# Periodic Jastrow factors: cutoff, Ewald split and structure factor

I write the trial function of $N$ electrons as

$$\Psi=D\,e^{-U},\qquad U=\sum_{i<j}u_P(\mathbf r_{ij}),\qquad \mathbf r_{ij}=\mathbf r_i-\mathbf r_j ,$$

where $D$ is a product of spin-up and spin-down Slater determinants of smooth orbitals. The simulation cell has volume $\Omega$, lattice vectors $\mathbf L$, and reciprocal vectors $\mathbf G$ defined by $e^{i\mathbf G\cdot\mathbf L}=1$. The pair function $u_P$ is real, even and dimensionless. I require it to be periodic, so that $\Psi$ inherits the boundary condition of $D$. Because the local energy contains $\nabla^2\Psi/\Psi$, I also require two continuous derivatives wherever the two electrons do not coincide.

## Problem 1. The minimum-image cutoff

Let $r_{\min}=\min_{\mathbf L}|\mathbf r+\mathbf L|$. Find conditions on a radial function $f$ that make $f(r_{\min})$ an admissible pair function.

**Solution.** The Wigner–Seitz cell is bounded by the planes that bisect the lattice vectors. Its inradius is therefore

$$r_{\rm in}=\tfrac12\min_{\mathbf L\ne0}|\mathbf L| .$$

Suppose $f$ vanishes for $r\ge r_c$, with $r_c\le r_{\rm in}$. Open spheres of radius $r_c$ around the lattice points do not overlap, so

$$f(r_{\min})=\sum_{\mathbf L}f(|\mathbf r+\mathbf L|),$$

with at most one nonzero term. The right side is periodic. It has two continuous derivatives away from the lattice points if $f$ has them for $0<r<r_c$ and joins zero with

$$f(r_c)=f'(r_c)=f''(r_c)=0. \tag{1}$$

To see what happens without a cutoff, I cross the centre of a nearest face along its normal coordinate $z$. There $r_{\min}=r_{\rm in}-|z|$, so the slope jumps by $-2f'(r_{\rm in})$. The second derivative then contains $-2f'(r_{\rm in})\,\delta(z)$, which a pointwise evaluation of the local energy misses.

I enforce (1) by multiplying a smooth radial function by a window $w(r)$. It equals 1 for $r\le r_1$ and 0 for $r\ge r_c$, where $0<r_1<r_c$, and in between

$$w=1-10t^3+15t^4-6t^5,\qquad t=\frac{r-r_1}{r_c-r_1}.$$

Since $dw/dt=-30t^2(1-t)^2$, the first and second derivatives vanish at both ends.

## Problem 2. The Ewald split

A cutoff would remove a tail $A/r$, where $A>0$ is a length. Construct a periodic version of this tail from two convergent sums.

**Solution.** The plain sum of $A/r$ over images diverges. I define the periodic tail $\phi$ instead as the solution of

$$-\nabla^2\phi=4\pi A\Big[\sum_{\mathbf L}\delta(\mathbf r+\mathbf L)-\frac1\Omega\Big]$$

with zero cell average. Two solutions differ by a periodic harmonic function, which is a constant, so the average makes $\phi$ unique.

For any $\kappa>0$ I introduce the normalised Gaussian $g(r)=(\kappa^2/\pi)^{3/2}e^{-\kappa^2r^2}$. Its Fourier transform is $e^{-G^2/4\kappa^2}$, and differentiation gives

$$-\nabla^2\frac{\operatorname{erf}(\kappa r)}{r}=4\pi g(r).$$

Now I subtract and add $g$ at each lattice point. Each source $\delta-g$ produces $A\operatorname{erfc}(\kappa r)/r$. The remaining source, $\sum_{\mathbf L}g(|\mathbf r+\mathbf L|)-1/\Omega$, has Fourier coefficients $e^{-G^2/4\kappa^2}/\Omega$ for $\mathbf G\ne0$ and none at $\mathbf G=0$. Multiplying them by $4\pi A/G^2$ solves its Poisson equation.

The image sum of the erfc terms has the cell average

$$\frac{4\pi A}{\Omega}\int_0^\infty r\operatorname{erfc}(\kappa r)\,dr=\frac{\pi A}{\kappa^2\Omega},$$

which I subtract. The result is

$$\phi(\mathbf r)=A\sum_{\mathbf L}\frac{\operatorname{erfc}(\kappa|\mathbf r+\mathbf L|)}{|\mathbf r+\mathbf L|}+\sum_{\mathbf G\ne0}c_G\cos(\mathbf G\cdot\mathbf r)-\frac{\pi A}{\kappa^2\Omega}, \tag{2}$$

$$c_G=\frac{4\pi A}{\Omega}\,\frac{e^{-G^2/4\kappa^2}}{G^2}. \tag{3}$$

By uniqueness, $\phi$ does not depend on $\kappa$.

## Problem 3. A finite pair function with the right cusp

Turn $u(r)=A(1-e^{-r/F})/r$ into an admissible periodic function with finitely many terms, and fix the length $F$.

**Solution.** I replace $A/r$ by (2) and sum the exponential term over images. The constant in (2) changes the normalisation of $\Psi$ and cancels from expectation values, so I drop it. Each image then carries

$$u_{\rm sr}(r)=A\,\frac{\operatorname{erfc}(\kappa r)-e^{-r/F}}{r}=A\Big(\frac1F-\frac{2\kappa}{\sqrt\pi}\Big)-\frac{A}{2F^2}\,r+O(r^2).$$

Applying the window and keeping the $N_G$ vectors with $0<G\le G_c$, I define

$$u_P(\mathbf r)=w(r_{\min})\,u_{\rm sr}(r_{\min})+v(\mathbf r),\qquad v(\mathbf r)=\sum_{0<G\le G_c}c_G\cos(\mathbf G\cdot\mathbf r). \tag{4}$$

The first term is admissible by Problem 1, and the second is a finite sum of smooth periodic functions.

Near the origin $w=1$ and $v$ has no linear term, so the radial slope of $u_P$ is $-A/2F^2$. For Coulomb repulsion and smooth $D$, Kato's cusp conditions require the slope $-1/(2a_0)$ for antiparallel spins and $-1/(4a_0)$ for parallel spins, where $a_0$ is the Bohr radius. Hence

$$F_{\uparrow\downarrow}=\sqrt{Aa_0},\qquad F_{\uparrow\uparrow}=\sqrt{2Aa_0}.$$

The function $v$ contains no $F$ and is the same for all pairs. Since every $c_G$ is positive, truncating the reciprocal sum changes the pair function by at most

$$\epsilon=\sum_{G>G_c}c_G ,$$

and this bound is reached at $\mathbf r=0$.

## Problem 4. Evaluation through the structure factor

Evaluate $U_{\rm rec}=\sum_{i<j}v(\mathbf r_{ij})$, its change in a one-electron move and its derivatives without summing over pairs.

**Solution.** I define $\rho_{\mathbf G}=\sum_j e^{i\mathbf G\cdot\mathbf r_j}$. In $|\rho_{\mathbf G}|^2$ the diagonal terms add up to $N$, and the terms $(i,j)$ and $(j,i)$ combine into twice a cosine. Thus

$$\sum_{i<j}\cos(\mathbf G\cdot\mathbf r_{ij})=\tfrac12\big(|\rho_{\mathbf G}|^2-N\big).$$

Because $\rho_{-\mathbf G}=\rho_{\mathbf G}^*$, I store one member of each pair $\pm\mathbf G$. With a prime marking the sum over these $N_G/2$ vectors,

$$U_{\rm rec}={\sum_{\mathbf G}}'c_G\big(|\rho_{\mathbf G}|^2-N\big). \tag{5}$$

Moving electron $m$ from $\mathbf r_m$ to $\mathbf r_m'$ adds $\Delta_{\mathbf G}=e^{i\mathbf G\cdot\mathbf r_m'}-e^{i\mathbf G\cdot\mathbf r_m}$ to $\rho_{\mathbf G}$, so

$$\Delta U_{\rm rec}={\sum_{\mathbf G}}'c_G\Big[2\operatorname{Re}\big(\rho_{\mathbf G}^*\Delta_{\mathbf G}\big)+|\Delta_{\mathbf G}|^2\Big]. \tag{6}$$

This contributes the factor $e^{-2\Delta U_{\rm rec}}$ to the ratio of new to old $|\Psi|^2$. If the move is accepted, I replace $\rho_{\mathbf G}$ by $\rho_{\mathbf G}+\Delta_{\mathbf G}$. Differentiating (5) gives

$$\nabla_mU_{\rm rec}=-2{\sum_{\mathbf G}}'c_G\,\mathbf G\,\operatorname{Im}\big(\rho_{\mathbf G}^*e^{i\mathbf G\cdot\mathbf r_m}\big),$$

$$\nabla_m^2U_{\rm rec}=-2{\sum_{\mathbf G}}'c_G\,G^2\Big[\operatorname{Re}\big(\rho_{\mathbf G}^*e^{i\mathbf G\cdot\mathbf r_m}\big)-1\Big].$$

After an initial $O(NN_G)$ construction of the $\rho_{\mathbf G}$, each of these operations costs $O(N_G)$. The radial term needs $N-1$ minimum-image distances per position, so the whole Jastrow factor costs $O(N+N_G)$ per move.

## Problem 5. Matching the two cutoffs

Choose $\kappa$ and $G_c$ for $r_c=r_{\rm in}$, and find how $N_G$ depends on the cell size.

**Solution.** The erfc part of $u_{\rm sr}$ obeys $\operatorname{erfc}(\kappa r)\le e^{-\kappa^2r^2}$, while its part $e^{-r/F}$ does not depend on $\kappa$ and is not controlled by this choice. The reciprocal decay is set by $e^{-G^2/4\kappa^2}$. I give both Gaussians the value $e^{-s^2}$ at their cutoffs:

$$\kappa=\frac{s}{r_{\rm in}},\qquad G_c=2\kappa s=\frac{2s^2}{r_{\rm in}}. \tag{7}$$

Each reciprocal vector occupies a volume $(2\pi)^3/\Omega$. Dividing the volume of the cutoff sphere by it gives the estimate

$$N_G\approx\frac{\Omega G_c^3}{6\pi^2}=\frac{4s^6}{3\pi^2}\,\frac{\Omega}{r_{\rm in}^3}. \tag{8}$$

Enlarging the cell at fixed shape and fixed $s$ shrinks $G_c$ and every $\mathbf G$ by the same factor. The count $N_G$ therefore stays the same.

## Problem 6. The fcc 2×2×2 supercell of Si

I model Si as a diamond lattice with an assumed cubic lattice constant $a$ = 5.4 Å and an assumed 4 electrons per atom. I also assume $A$ = 0.8 Å, $s$ = 2.5 and $r_1/r_c$ = 0.8. All numbers below belong to this model. Construct (4), then evaluate $U_{\rm rec}$ and one move for a configuration with two electrons of opposite spin at each bond centre.

**Solution.** *Radial part.* Doubling the primitive vectors gives $a(0,1,1)$, $a(1,0,1)$ and $a(1,1,0)$. The cell holds eight primitive cells of two atoms each, so $N$ = 64, and its volume is $\Omega=2a^3$ = 315 Å³. The shortest lattice vectors have length $\sqrt2\,a$, so $r_c=r_{\rm in}=a/\sqrt2$. Problem 3 and (7) then give the following parameters.

| Quantity | Value |
|---|---|
| $r_c$ | 3.82 Å |
| $r_1$ | 3.05 Å |
| $\kappa$ | 0.655 Å⁻¹ |
| $G_c$ | 3.27 Å⁻¹ |
| $F_{\uparrow\downarrow}$ | 0.651 Å |
| $F_{\uparrow\uparrow}$ | 0.920 Å |

Without the window, the parallel-spin slope would jump by $-2u_{\rm sr}'(r_{\rm in})$ = −0.00827 Å⁻¹ at a face centre. The window removes this jump. Compared with the full image sum of $u_{\rm sr}$, (4) lacks at that point the contribution $2u_{\rm sr}(r_{\rm in})$ = −0.00644 of the two nearest images.

The separation $r$ runs in the figure along $(0,1,1)$, from the origin to a face centre at $r_c$ = 3.82 Å, and I plot (4) for both spin pairings, with the tabulated parameters, together with their common reciprocal part $v$. Since $v$ starts flat, the cusps come from the radial term alone, with the antiparallel slope twice the parallel one. The window removes the radial term between $r_1$ and $r_c$, so both pair functions join $v$ and reach the face with zero slope.

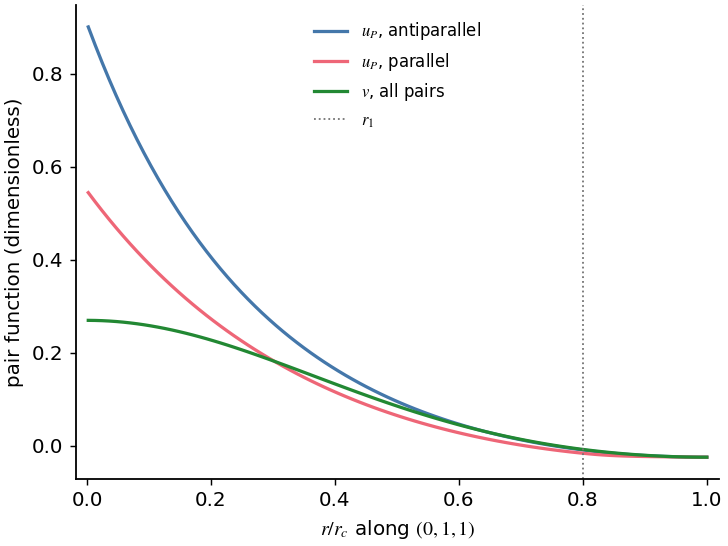

*Reciprocal part.* The reciprocal vectors are $\mathbf G=(\pi/a)(h,k,l)$, with the integers $h,k,l$ all even or all odd. Labelling the shells by $n=h^2+k^2+l^2$, I obtain from (3) and (7)

$$c_n=\frac{2A}{\pi a}\,\frac{e^{-\pi^2n/8s^2}}{n},\qquad n\le\frac{8s^4}{\pi^2}.$$

The upper limit is 31.7, which admits these shells:

| $n$ | 3 | 4 | 8 | 11 | 12 | 16 | 19 | 20 | 24 | 27 |
|---|---|---|---|---|---|---|---|---|---|---|
| vectors | 8 | 6 | 12 | 24 | 8 | 6 | 24 | 24 | 24 | 32 |

The count is $N_G$ = 168, against 187 from the estimate (8). The retained coefficients add up to $v(0)$ = 0.2697. The discarded ones, summed over indices up to 9 in magnitude, give $\epsilon$ = 3.1 × 10⁻⁴.

I check (2) at $\mathbf d=(a/4)(1,0,0)$, using that same index range and the images with coefficients $-1,0,1$ along each cell vector. It gives $\phi(\mathbf d)$ = 0.26253 with the tabulated $\kappa$, and 0.26253 with $\kappa=2/a$.

*The configuration.* With the origin at a bond centre, the bond centres form the primitive fcc lattice with the basis $0$, $(a/4)(0,1,1)$, $(a/4)(1,0,1)$ and $(a/4)(1,1,0)$. The sum over the eight primitive translations vanishes unless $\mathbf G$ belongs to the reciprocal lattice of the primitive cell. Among the retained shells, this leaves $n=12$ and $n=16$, for which

$$\rho_{\mathbf G}=\frac N4\Big[1+e^{i\pi(k+l)/4}+e^{i\pi(h+l)/4}+e^{i\pi(h+k)/4}\Big].$$

This is zero for $n=16$. For $n=12$ it equals $-N/2$ at $\pm(2,2,2)$ and $+N/2$ at the other six vectors. Equation (5) becomes

$$U_{\rm rec}=N^2c_{12}-\tfrac12N\,v(0),$$

and with $c_{12}$ = 7.36 × 10⁻⁴ I find $U_{\rm rec}$ = −5.62.

*The move.* I move one electron from the origin to $\mathbf d$, so that $\Delta_{\mathbf G}=e^{i\mathbf G\cdot\mathbf d}-1$. All the $\rho_{\mathbf G}$ are real, and (6), written over the full set of vectors, reads

$$\Delta U_{\rm rec}=\sum_{0<G\le G_c}c_G\,(\rho_{\mathbf G}-1)\big[\cos(\mathbf G\cdot\mathbf d)-1\big]=v(0)-v(\mathbf d)-2Nc_{12}.$$

The last step uses that the eight vectors with $n=12$ have $\cos(\mathbf G\cdot\mathbf d)=0$ and that their $\rho_{\mathbf G}$ add up to $2N$. With $v(\mathbf d)$ = 0.1560, I get $\Delta U_{\rm rec}$ = 0.0195, which multiplies $|\Psi|^2$ by 0.962.

Summing the change of $v$ directly over the 63 partners of the moved electron gives the same value, 0.0195. That route takes $(N-1)N_G/2$ = 5292 terms for a general move, whereas (6) takes $N_G/2$ = 84.